Onset of bistability in a clamped silicon beam, inferred from sweep and ring-down readings

PROBLEM

A silicon beam, clamped at both ends, vibrates in vacuum in its fundamental flexural mode. Its midpoint displacement x is taken to obey

x″ + (ω₀/Q)x′ + ω₀²x + αx³ = f cos ωt,   (1)

where primes denote time derivatives. The force per unit mass f is proportional to a drive voltage V, and the unknown constants ω₀, Q and α do not depend on V. Frequencies are written ν = ω/2π. Sweeps are slow enough for the response to follow a stable steady state as long as that state exists.

The readings below were made up for this exercise and are rounded as data are. Frequencies are listed as offsets from ν_r = 386.4 kHz.

Sweeps. At four drive voltages the frequency is swept upwards. The amplitude a_p and the frequency ν_p are read where the displacement lags the force by a quarter period.

V (mV) | a_p (nm) | ν_p − ν_r (Hz)
10 | 15.1 | 42.2
20 | 29.8 | 58.9
30 | 45.2 | 89.1
40 | 59.9 | 129.7

Ring-down. With the drive off, the amplitude falls from A₁ = 58.6 nm to A₂ = 17.4 nm in the time τ = 10 ms.

Check reading. In a downward sweep at 40 mV the amplitude jumps up at the offset 93.3 Hz.

Errors. Each amplitude has an independent standard uncertainty u_a = 0.2 nm, and each frequency an independent standard uncertainty u_ν = 0.5 Hz. All amplitudes also share one calibration factor 1 + η, where η has mean zero and standard deviation 3 %. Voltages and times are taken as free of error.

(a) Derive the amplitude, detuning and drive at which (1) first becomes bistable.
(b) Infer ω₀, Q, α and the critical point from the sweeps and the ring-down.
(c) Carry the errors of the readings through to these results.
(d) Predict the check reading, with its uncertainty.
(e) Find the error made by calling "critical" the drive at which the hysteresis loop reaches a just resolvable width w = 1 Hz.
(f) Infer the thickness and length of a model beam that fits the data.

SOLUTION

(a) The critical point

Define the amplitude a and the phase lag θ by x = a cos ψ and x′ = −aω sin ψ, with ψ = ωt − θ. Write (1) as x″ + ω²x = R, where

R = (ω² − ω₀²)x − (ω₀/Q)x′ − αx³ + f cos(ψ + θ).

It then becomes a′ = −(R/ω) sin ψ and aθ′ = (R/ω) cos ψ. Introduce

γ = ω₀/(2Q),   σ = ω − ω₀,   κ = 3α/(8ω₀),   F = f/(2ω₀).

We assume that γ, |σ|, |κ|a² and F/a are small compared with ω₀, and work to first order in these ratios. Averaging over ψ, with ⟨cos²ψ⟩ = ⟨sin²ψ⟩ = 1/2 and ⟨cos⁴ψ⟩ = 3/8, gives

a′ = −γa + F sin θ,
aθ′ = (σ − κa²)a + F cos θ.   (2)

In a steady state both left sides vanish, and eliminating θ leaves

a²[(σ − κa²)² + γ²] = F².   (3)

The amplitude is greatest when σ = κa², which by (2) means θ = π/2. The quarter-period readings are therefore the peaks of the response curves:

a_p = F/γ,   σ_p = κa_p².   (4)

To treat both signs of α together, set

y = |κ|a²/γ,   Δ = sgn(α)σ/γ,   p = |κ|F²/γ³,   z = Δ − y.

Equation (3) becomes y(1 + z²) = p. At a fixed drive p the whole response curve is traced by letting z run over the real line:

y = p/(1 + z²),   Δ = z + p/(1 + z²).   (5)

The Jacobian of (a′, θ′) with respect to (a, θ) at a steady state has trace −2γ and determinant

γ²(1 + z² − 2yz) = γ²(1 + z²) ∂Δ/∂z.

A state is thus stable where Δ rises with z, and is a saddle where Δ falls. The peak, z = 0, has ∂Δ/∂z = 1 and is stable. The curve folds where ∂Δ/∂z = 1 − 2pz/(1 + z²)² vanishes. This requires z > 0, and the drive and detuning at a fold are

p_f(z) = (1 + z²)²/(2z),   Δ_f(z) = (1 + 3z²)/(2z).   (6)

Their derivatives are

dΔ_f/dz = (3z² − 1)/(2z²),   dp_f/dz = (1 + z²) dΔ_f/dz.   (7)

So p_f, which diverges as z → 0 and as z → ∞, has a single minimum, at z_c = 1/√3. There

p_c = 8/(3√3),   Δ_c = √3,   y_c = 2/√3.

For p < p_c there is one steady state at each frequency. For p > p_c the equation p_f(z) = p has two roots z₋ < z_c < z₊, and two stable states coexist with a saddle in the interval Δ_f(z₊) < Δ < Δ_f(z₋). Restoring the units, hysteresis first appears at

a_c² = 8ω₀²/(3√3 Q|α|),   σ_c = sgn(α) √3 ω₀/(2Q).   (8)

The peak of this same curve has y = p_c = (4/3)y_c. Its amplitude a_pc and, by (4), the critical drive f_c = 2ω₀γa_pc satisfy

a_pc² = (4/3)a_c²,   f_c² = 32ω₀⁶/(9√3 Q³|α|).   (9)

(b) The parameters

With F = 0 the first of equations (2) gives a ∝ exp(−γt), whatever the value of α. Hence

γ = ln(A₁/A₂)/τ = 121.4 s⁻¹,   Γ ≡ γ/2π = 19.33 Hz.

Since F ∝ V, equations (4) are two straight lines, one in V and one in X = V²:

a_p = gV,   ν_p = ν₀ + BX,   with B = κg²/2π.

Let bars denote means over the four sweeps, and let S = Σ(Xᵢ − X̄)². Least squares with equal weights gives

g = ΣVᵢa_pᵢ/ΣVᵢ² = 1.500 nm/mV,
B = Σ(Xᵢ − X̄)ν_pᵢ/S = 0.0586 Hz/mV²,
ν₀ = ν̄_p − BX̄ = ν_r + 36.0 Hz.

The sums of squared residuals, in units of the reading variances, are χ² = 2.5 for the amplitudes (3 degrees of freedom) and χ² = 2.1 for the frequencies (2 degrees of freedom). The constants of (1) follow:

ω₀ = 2πν₀ = 2.428 × 10⁶ s⁻¹,
Q = ω₀/(2γ) = 1.00 × 10⁴,
α = 16πω₀B/(3g²) = 1.06 × 10²⁴ m⁻² s⁻².

The slope B is positive, so α > 0 and the spring hardens. At the highest peak σ/ω₀ = κa²/ω₀ = 2.4 × 10⁻⁴, and γ/ω₀ = 5.0 × 10⁻⁵; both are small, as part (a) requires.

By (4) the scaled drive equals the scaled shift of the peak, p = BV²/Γ. Setting p = p_c expresses the critical point in the fitted quantities:

V_c = [8Γ/(3√3 B)]^(1/2),   a_pc = gV_c,   a_c = (√3/2)gV_c.   (10)

The values are V_c = 22.5 mV, a_c = 29.3 nm, a_pc = 33.8 nm and f_c = 19.9 m/s². Hysteresis begins at √3 Γ = 33.5 Hz above ν₀, while the peak of the critical curve lies at p_cΓ = 29.8 Hz above ν₀. The two lower drives in the table are below V_c and the two higher ones are above it.

(c) Propagation of errors

We work to first order in the errors. Let u denote a standard uncertainty and r a relative one.

The calibration factor cancels in A₁/A₂. The remaining error is δγ = (δA₁/A₁ − δA₂/A₂)/τ, so

r(γ) = u_a (1/A₁² + 1/A₂²)^(1/2)/(γτ) = 0.99 %.

The slope B is a linear combination of the frequency readings with weights (Xᵢ − X̄)/S. Its variance is therefore u_ν²/S, and r(B) = 0.75 %. These weights sum to zero, so B is uncorrelated with ν̄_p. The fitted line, evaluated at any X, then has the variance

u²(ν₀ + BX) = u_ν²[1/4 + (X − X̄)²/S].   (11)

At X = 0 this gives u(ν₀) = 0.41 Hz, or r(ω₀) = 1.1 × 10⁻⁶. That is less than a thousandth of r(γ) and of r(B), and we drop it from the relative errors below.

The reading errors give g the relative uncertainty u_a/[g(ΣVᵢ²)^(1/2)] = 0.24 %. Adding the calibration error in quadrature gives r(g) = 3.01 %.

The errors of γ, B and g come from separate readings, and η enters g alone, so the three are independent. Each result is a product of their powers. Its relative error follows by logarithmic differentiation of the formulas in (a) and (b), and the terms add in quadrature.

Quantity | δ ln(quantity) | r without η (%) | r with η (%)
Q | −δ ln γ | 0.99 | 0.99
σ_c | δ ln γ | 0.99 | 0.99
V_c | (δ ln γ − δ ln B)/2 | 0.62 | 0.62
α | δ ln B − 2 δ ln g | 0.90 | 6.07
a_c, a_pc | δ ln g + (δ ln γ − δ ln B)/2 | 0.67 | 3.07
f_c | δ ln g + (3 δ ln γ − δ ln B)/2 | 1.55 | 3.38

The main results are

a_c = (29.3 ± 0.9) nm,   V_c = (22.54 ± 0.14) mV.

Calibration accounts for 95 % of the variance of a_c, and further sweeps cannot reduce this part. The reason is that (1) keeps its form under x → (1 + η)x, f → (1 + η)f, α → α/(1 + η)². A miscalibrated detector therefore yields data that fit another Duffing oscillator equally well, with the same ω₀, Q and V_c.

(d) The check reading

At 40 mV the scaled drive is p = 4.85. For α > 0 a downward sweep follows the low-amplitude branch to its end at z₊. Solving p_f(z) = p gives z₊ = 1.774 and Δ_f(z₊) = 2.943. The predicted jump is at

ν_j = ν₀ + ΓΔ_f(z₊) = ν_r + 92.9 Hz.

By (7), a change of drive moves the fold by δΔ_f = δp/(1 + z₊²), and here δp = (V²δB − pδΓ)/Γ. Using Δ_f − p/(1 + z₊²) = z₊ from (5), we find

δν_j = δν₀ + X_j δB + z₊ δΓ,   with X_j = V²/(1 + z₊²).

The first two terms are correlated, but together they are the error of the fitted line at X = X_j, whose variance is (11). Thus

u²(ν_j) = u_ν²[1/4 + (X_j − X̄)²/S] + z₊²Γ²r²(γ),

which gives u(ν_j) = 0.45 Hz. The reading exceeds the prediction by 0.4 Hz. This is less than the standard uncertainty of the difference, [u²(ν_j) + u_ν²]^(1/2) = 0.67 Hz. The model thus agrees with a reading that was not used in the fit, and the comparison does not involve η.

A wedge of bistability opens between the two folds, from a cusp at V_c = 22.5 mV and the offset 69.5 Hz. The figure shows the fold frequencies from (6) and the peak frequency against the drive above V_c, with ν₀, B and Γ fixed at the values found in (b). The peak readings at 30 mV and 40 mV lie close to the upper edge of the wedge, while the check reading tests the lower edge, where a downward sweep jumps up.

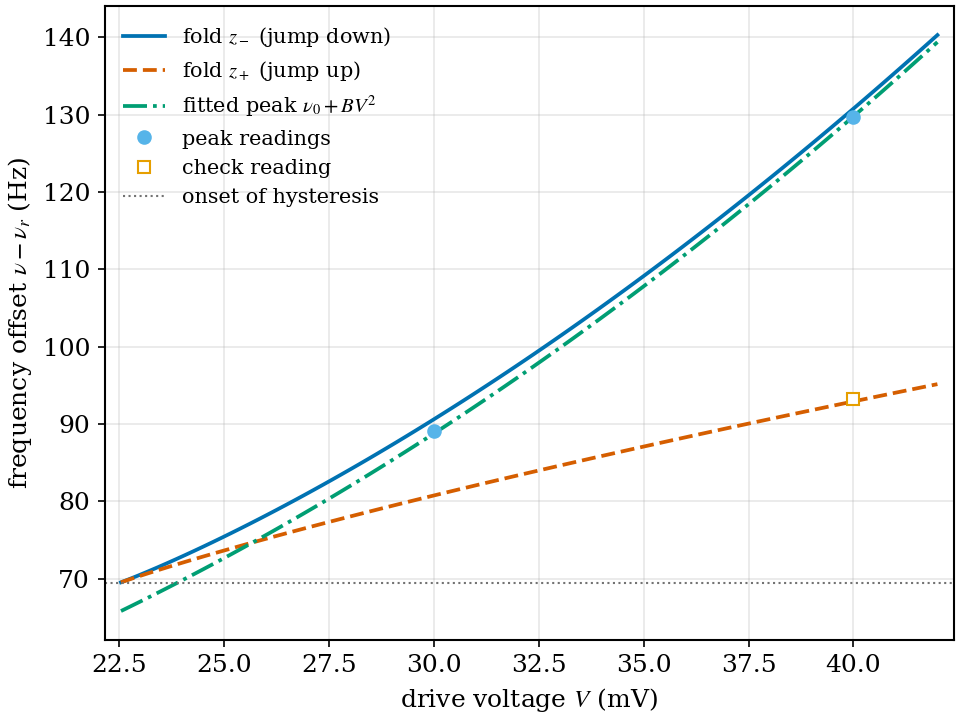

(e) Searching for the onset directly

Let ε = p/p_c − 1 = (V/V_c)² − 1 be small and positive. Near its minimum, p_f − p_c ≈ 2√3 (z − z_c)², so the folds lie at z± − z_c ≈ ±(2/3)√ε. The scaled loop width is W = Δ_f(z₋) − Δ_f(z₊). By (7),

dW/dp = 1/(1 + z₋²) − 1/(1 + z₊²) ≈ (√3/2)√ε,

since the slope of 1/(1 + z²) at z_c is −3√3/8. Integrating from W = 0, with dp = p_c dε, gives to leading order

W = (8/9)ε^(3/2).   (12)

The loop reaches the width w = ΓW at ε = [9w/(8Γ)]^(2/3) = 0.15. As a check on the expansion, the unexpanded equations (6) give a width of 0.96 Hz at this drive. The voltage reported as critical is then too high by

(1 + ε)^(1/2) − 1 = 7.2 %.

This error is systematic, and it is 12 times the standard uncertainty of the value inferred from (10). For small ε it scales as w^(2/3), so halving it takes a resolution finer by the factor 2√2.

(f) The beam

Take an Euler–Bernoulli beam of length L and rectangular section, with thickness h in the direction of motion. We assume immovable clamps, no built-in stress, small slopes, uniaxial stress along a [100] axis and a tension that is uniform along the beam. The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) give Young's modulus along this axis:

E = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂) = 130 GPa.

The density is an assumed parameter of the model, ρ = 2300 kg/m³.

Let ξ be the distance from the midpoint in units of L; all integrals run from −1/2 to 1/2. A deflection v(ξ, t) stretches the axis by the strain ∫(∂v/∂ξ)² dξ/(2L²). Without drive and damping, the equation of motion is then

ρ ∂²v/∂t² + [Eh²/(12L⁴)] ∂⁴v/∂ξ⁴ − [E/(2L⁴)] [∫(∂v/∂ξ)² dξ] ∂²v/∂ξ² = 0.

We keep one mode, v = x(t)φ(ξ), with

φ = [cosh(λ/2) cos λξ − cos(λ/2) cosh λξ]/[cosh(λ/2) − cos(λ/2)].

This shape has φ(0) = 1 and vanishes at the clamps. Zero slope there requires tan(λ/2) + tanh(λ/2) = 0, whose lowest positive root is λ = 4.730. Define M = ∫φ² dξ = 0.3965 and J = ∫(dφ/dξ)² dξ = 4.878. Multiplying the equation of motion by φ and integrating, by parts in the last term, gives

ω₀² = λ⁴Eh²/(12ρL⁴),   α = EJ²/(2ρL⁴M).

The material constants and the length cancel in the ratio:

α/ω₀² = β/h²,   β = 6J²/(λ⁴M) = 0.719.   (13)

The model predicts α > 0, as found in (b). Solving for the dimensions gives

h = ω₀(β/α)^(1/2),   L = λ(h/ω₀)^(1/2) [E/(12ρ)]^(1/4).

Their errors are δ ln h = δ ln g − (δ ln B)/2 and δ ln L = (δ ln h)/2 + (δ ln E − δ ln ρ)/4. With E and ρ held fixed,

h = (2.00 ± 0.06) μm,   L = (200 ± 3) μm.

Both are dimensions of the model beam; the length rests on the assumed density, whereas the thickness is independent of E and ρ.

Finally, inserting (13) into (8) gives

a_c = [8/(3√3 β)]^(1/2) h/√Q = 1.46 h/√Q.

Within the beam model, an independent measurement of h would therefore fix a_c from the ring-down value of Q, with the relative uncertainty [r²(h) + r²(γ)/4]^(1/2), which is free of the calibration error η.